Dear colleague,

The mixed second-order coefficient gives the joint effect of two perturbations on a level under one assumption: the state responds linearly, so that the two distortions simply add. Here is where that assumption enters, the first term it discards, and the size of that term for a hydrogen atom between two point charges.

**Where linearity enters**

Let $H=H_0+aV+bW$, with Hermitian operators and real strengths $a$ and $b$. Let $|0\rangle$ be a normalised, isolated, non-degenerate eigenstate of $H_0$ with energy $E_0$. I treat the perturbed energy as a formal power series, $E(a,b)=\sum_{j,k}a^jb^kE_{jk}$. The joint effect is its non-additive part,

$$\Delta=E(a,b)-E(a,0)-E(0,b)+E_0=ab\,E_{11}+a^2b\,E_{21}+ab^2E_{12}+\dots$$

Put $U=aV+bW$, write the state as $|0\rangle+|\chi\rangle$ with $\langle0|\chi\rangle=0$, and define

$$G=\sum_{n\ne0}\frac{|n\rangle\langle n|}{E_0-E_n},$$

where the sum over eigenstates of $H_0$ includes the continuum. Projecting the Schrödinger equation on $|0\rangle$ and on the remaining states gives

$$E-E_0=\langle0|U|0\rangle+\langle0|U|\chi\rangle,\tag{1}$$

$$|\chi\rangle=GU|0\rangle+G\,(U-E+E_0)|\chi\rangle.\tag{2}$$

The assumption consists in dropping the last term of (2), in which the perturbation acts on the distortion it has itself produced. What remains is $|\chi_1\rangle=a|v\rangle+b|w\rangle$, with $|v\rangle=GV|0\rangle$ and $|w\rangle=GW|0\rangle$. Inserting this in (1) and collecting the terms in $ab$ gives

$$E_{11}=2\,\mathrm{Re}\sum_{n\ne0}\frac{\langle0|V|n\rangle\langle n|W|0\rangle}{E_0-E_n}.\tag{3}$$

In the state $|0\rangle+a|v\rangle$ the mean of $W$ changes, to first order, by $2a\,\mathrm{Re}\langle0|W|v\rangle=aE_{11}$. Since (3) is symmetric in $V$ and $W$, the same coefficient gives the change of $\langle V\rangle$ caused by $W$.

If $H_0$ has a symmetry group, $G$ commutes with its operations and $|0\rangle$ spans a one-dimensional representation. Functions belonging to different irreducible representations are orthogonal, so $E_{11}$ vanishes unless $V$ and $W$ have components of a common symmetry species.

The dropped term affects the energy from third order on. It therefore leaves the coefficient (3) intact; what rests on linearity is the statement $\Delta\approx abE_{11}$.

**The first correction**

Let a bar denote subtraction of the unperturbed mean, $\bar U=U-\langle0|U|0\rangle$. Iterating (2) once, with $E-E_0$ taken to first order, adds $|\chi_2\rangle=G\bar U|\chi_1\rangle$ to the state. By (1), the third-order energy is

$$E^{(3)}=\langle0|UG\bar U|\chi_1\rangle=\langle\chi_1|\bar U|\chi_1\rangle.\tag{4}$$

Its coefficient of $a^2b$ is

$$E_{21}=\langle v|\bar W|v\rangle+2\,\mathrm{Re}\langle v|\bar V|w\rangle,\tag{5}$$

and $E_{12}$ follows by exchanging $V$ with $W$ and $v$ with $w$. The first correction to $\Delta$ is thus

$$\Delta_3=a^2b\,E_{21}+ab^2E_{12},$$

and the two first-order functions suffice to compute it. By the Hellmann–Feynman theorem, $\langle W\rangle=\partial E/\partial b$, so at $b=0$

$$\langle W\rangle=\langle0|W|0\rangle+aE_{11}+a^2E_{21}+\dots\tag{6}$$

Hence $E_{21}$ is also the quadratic response of $\langle W\rangle$ to $V$.

**Hydrogen between two charges**

I use atomic units and a non-relativistic, spinless electron bound to a proton fixed at the origin. Then $H_0=-\tfrac12\nabla^2-1/r$, and the 1s function is $\psi_0=e^{-r}/\sqrt\pi$. A charge $a$ is fixed at the point A, $z=R_a$, and a charge $b$ at the point B, $z=-R_b$, both on the $z$ axis. Their direct Coulomb energy $ab/(R_a+R_b)$ is a constant that I leave out of $H$. The perturbations are

$$V=\frac1{R_a}-\frac1{|\mathbf r-R_a\hat{\mathbf z}|},\qquad W=\frac1{R_b}-\frac1{|\mathbf r+R_b\hat{\mathbf z}|},$$

which are the electrostatic potentials of the atom at A and B. For $r$ smaller than both distances, the Legendre expansion gives

$$U=\sum_{l\ge1}c_lu_l,\qquad u_l=r^lP_l(\cos\theta),\qquad c_l=-\frac{a}{R_a^{l+1}}-\frac{(-1)^l\,b}{R_b^{l+1}}.$$

As a premise of the model, I use this form for all $r$. The results are then formal series in $1/R$, where $R$ stands for either distance at a fixed ratio $R_b/R_a$. I keep the second- and third-order energies through $R^{-9}$.

From here on, angle brackets around a function denote its 1s mean. We have $\langle u_l\rangle=0$ and $\langle r^n\rangle=(n+2)!/2^{n+1}$. Writing $Gu_l\psi_0=f_l\psi_0$ turns the sum over states into the equation $-\tfrac12\nabla^2f_l+\partial_rf_l=-u_l$, whose solution with zero mean is

$$f_l=-\left(\frac{r^{l+1}}{l+1}+\frac{r^l}{l}\right)P_l(\cos\theta).$$

The multipole polarisabilities follow:

$$\alpha_l=-2\langle u_lf_l\rangle=\frac{(2l+1)!\,(l+2)}{4^l\,l}.$$

Thus $\alpha_1=9/2$, $\alpha_2=15$ and $\alpha_3$ = 131.25. Different values of $l$ are different symmetry species, so the second-order energy is $-\tfrac12\sum_l\alpha_lc_l^2$. Its coefficient of $ab$ is

$$E_{11}=\frac{\alpha_1}{R_a^2R_b^2}-\frac{\alpha_2}{R_a^3R_b^3}+\frac{\alpha_3}{R_a^4R_b^4}-\dots\tag{7}$$

For the correction, (4) becomes

$$E^{(3)}=\sum_{l,m,n}c_lc_mc_n\langle f_lu_mf_n\rangle.$$

Each term scales as $R^{-(l+m+n+3)}$. The angular mean of $P_lP_mP_n$ vanishes unless $l+m+n$ is even and the three indices satisfy the triangle inequality. Through $R^{-9}$ this leaves the sets $(1,1,2)$, $(1,2,3)$ and $(2,2,2)$, with angular means $2/15$, $3/35$ and $2/35$. Therefore

$$E^{(3)}=\kappa_{112}\,c_1^2c_2+\kappa_{123}\,c_1c_2c_3+\kappa_{222}\,c_2^3+\dots\tag{8}$$

The leading coefficient needs two integrals:

- $\langle f_1u_2f_1\rangle=\tfrac2{15}\langle\tfrac14r^6+r^5+r^4\rangle$ = 24,
- $\langle f_1u_1f_2\rangle=\tfrac2{15}\langle\tfrac16r^6+\tfrac7{12}r^5+\tfrac12r^4\rangle$ = 14.625.

These and the same radial moments give

- $\kappa_{112}=\langle f_1u_2f_1\rangle+2\langle f_1u_1f_2\rangle$ = 53.25,
- $\kappa_{123}=2\langle f_1u_2f_3+f_1u_3f_2+f_2u_1f_3\rangle$ = 810,
- $\kappa_{222}=\langle f_2u_2f_2\rangle$ = 76.5.

The symmetry rule for $E_{11}$ does not carry over to this order. For the pure multipoles $V=u_1$ and $W=u_2$ we have $E_{11}=0$ but $E_{21}=\kappa_{112}$, because the product of two dipolar functions contains a quadrupolar part.

For the point charges, inserting the $c_l$ in (8) and collecting $a^2b$ gives

$$E_{21}=\kappa_{112}\frac{2R_b-R_a}{R_a^5R_b^3}+\left[\kappa_{123}\frac{R_a^2-R_aR_b+R_b^2}{R_a^7R_b^4}-\frac{3\kappa_{222}}{R_a^6R_b^3}\right]+\dots\tag{9}$$

The first term is of order $R^{-7}$ and the bracket of order $R^{-9}$. By reflection symmetry, $E_{12}$ is the same expression with $R_a$ and $R_b$ exchanged. The relative correction $\delta=\Delta_3/(abE_{11})$ is therefore, at leading order in $1/R$,

$$\delta\approx\frac{\kappa_{112}}{\alpha_1}\left[a\,\frac{2R_b-R_a}{R_a^3R_b}+b\,\frac{2R_a-R_b}{R_aR_b^3}\right].\tag{10}$$

It is linear in the charges and falls as the inverse cube of the distances. The contribution proportional to $b$ vanishes at $R_b=2R_a$.

**How large it is**

Take two negative elementary charges, $a=b=-1$, with $R_b=\tfrac32R_a$. Equations (7) and (9) give the following values, where $\delta$ includes both parts of $\Delta_3$.

| $R_a$ (bohr) | $R_b$ (bohr) | $abE_{11}$ (meV) | $\Delta_3$, order $R^{-7}$ (meV) | $\Delta_3$, order $R^{-9}$ (meV) | $\delta$ (%) |
|---|---|---|---|---|---|
| 10 | 15 | 5.33 | −0.0954 | −0.00748 | −1.93 |
| 20 | 30 | 0.338 | −7.45 × 10⁻⁴ | −1.46 × 10⁻⁵ | −0.225 |
| 40 | 60 | 0.0212 | −5.82 × 10⁻⁶ | −2.85 × 10⁻⁸ | −0.0276 |

The term $abE_{11}$ is positive because the two fields oppose each other at the proton, which removes part of the polarisation energy each charge would gain alone. The correction lowers it. In the first row, $\Delta_3$ is 0.85 times the quadrupole contribution to $abE_{11}$ and has the same sign, so a fit with (7) alone would mistake it for a substantial change in $\alpha_2$.

For these charges and this distance ratio, (10) reduces to $\delta\approx-C/R_a^3$ with $C$ = 17.5. On that estimate, keeping $|\delta|$ below 0.1 % requires $R_a$ to exceed 26.0 bohr, or 1.37 nm.

Compared with the estimate $C/R_a^3$, the value of $|\delta|$ from (7) and (9) is larger by 10 % at $R_a$ = 10 bohr, but by only 0.6 % at 40 bohr. The figure shows both against $R_a$ for $a=b=-1$ and $R_b=\tfrac32R_a$, together with the contribution of the $R^{-9}$ part of $\Delta_3$, which accounts for most of the difference. That contribution falls roughly as $R_a^{-5}$, so the two upper curves cross the tolerance of 0.1 % at nearly the same distance.

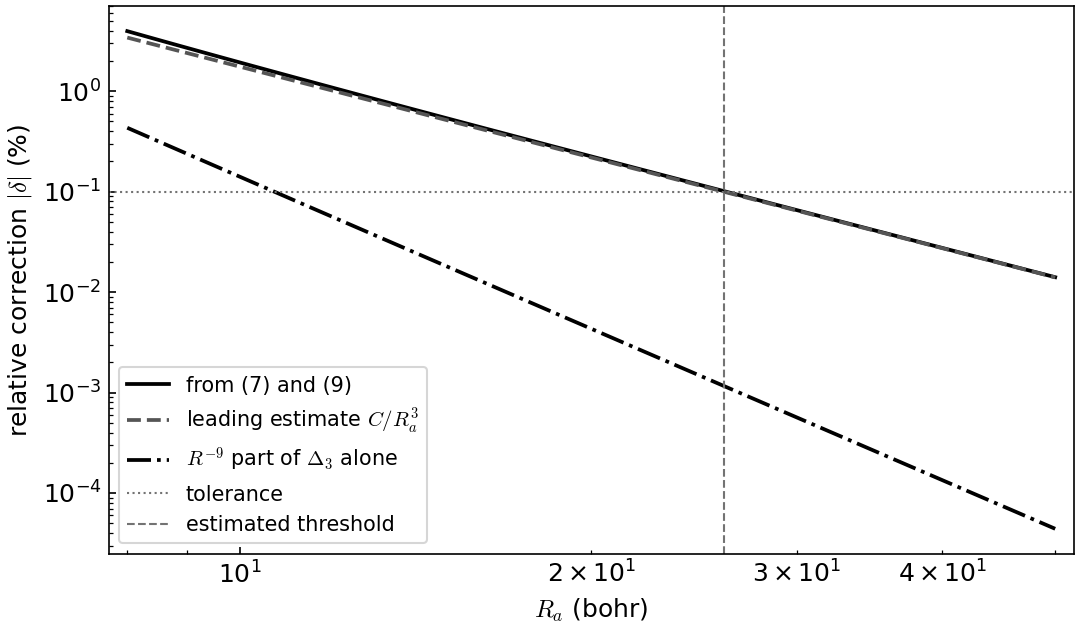

The correction also breaks the reciprocity of the linear response. By (6), taken through second order in the source charge, a single charge $-1$ at A induces a potential $-E_{11}+E_{21}$ at B, whereas the same charge at B induces $-E_{11}+E_{12}$ at A. In the geometry of the first row, the quadratic term is opposite in sign to the common linear term, and its magnitude relative to that term is 1.72 % in the first case and by 0.211 % in the second.

The table omits the fourth-order energy, which contains four factors $c_l$ and so begins no earlier than $R^{-8}$. You can separate $\Delta_3$ from it by reversing both charges, provided they are small enough for the level to stay isolated with either sign. Terms of even total order, including $abE_{11}$ and the direct Coulomb energy, are unchanged by the reversal, so

$$\tfrac12\left[\Delta(a,b)-\Delta(-a,-b)\right]=\Delta_3+\text{terms of fifth and higher order}.$$

With best regards